## Image corrections to the gap in periodic cells

The fundamental gap is the sum of the ionisation energy $\omega_-$ and the attachment energy $\omega_+$. In a periodic cell of length $L$, each added charge interacts with its own images and a neutralising background. For a unit charge these shift the potential by $-\xi_L$. Three treatments are compared here: add $\xi_L$ to the computed gap (A), add nothing (B), or add $\xi_L/2$ (C).

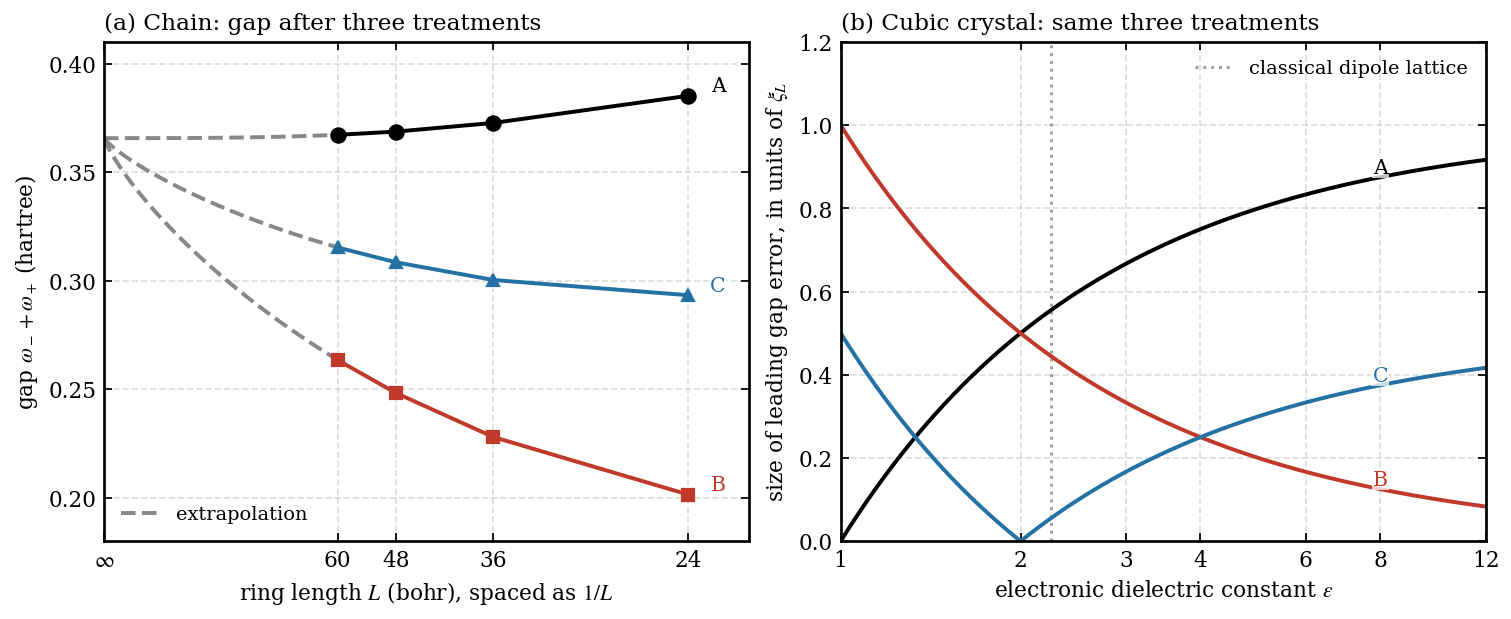

**Chains: A.** Panel (a) shows coupled-cluster (CCSD) gaps of a model chain closed into rings. The smallest ring under A lies closer to the extrapolated limit than the largest ring under B or C. Polarisation does not weaken the leading error, because screening in a chain vanishes at long wavelength. The chain therefore belongs at the left edge of panel (b), however polarisable it is.

Small changes between sizes are no proof of convergence. From $L=24$ to 36 bohr, C moves less than A, yet stays much further from the limit: the shrinking image error raises the gap while the remaining size error lowers it.

**Cubic crystals: the lowest curve.** In three dimensions screening survives, and the uncorrected gap is too small by $\xi_L/\varepsilon$, where $\varepsilon$ is the clamped-ion dielectric constant. The lowest curve in panel (b) changes twice, and these two crossings bound the range in which C is best. A wins to their left, B to their right. The kink in C marks a change of sign: its gap is too small before it and too large after it.

At $\varepsilon=8$ the curves give about 0.88 for A and 0.12 for B. With $\xi_L=2.837/L$ in atomic units, a cell of side 30 bohr has $\xi_L\approx2.6$ eV, so A leaves an error near 2.3 eV and B one near 0.3 eV.

These curves are a leading-order law, tested on classical dipoles at the dotted line, not on CCSD crystals. Where the law holds and $\varepsilon$ is known, adding $\xi_L/\varepsilon$ removes the leading error altogether.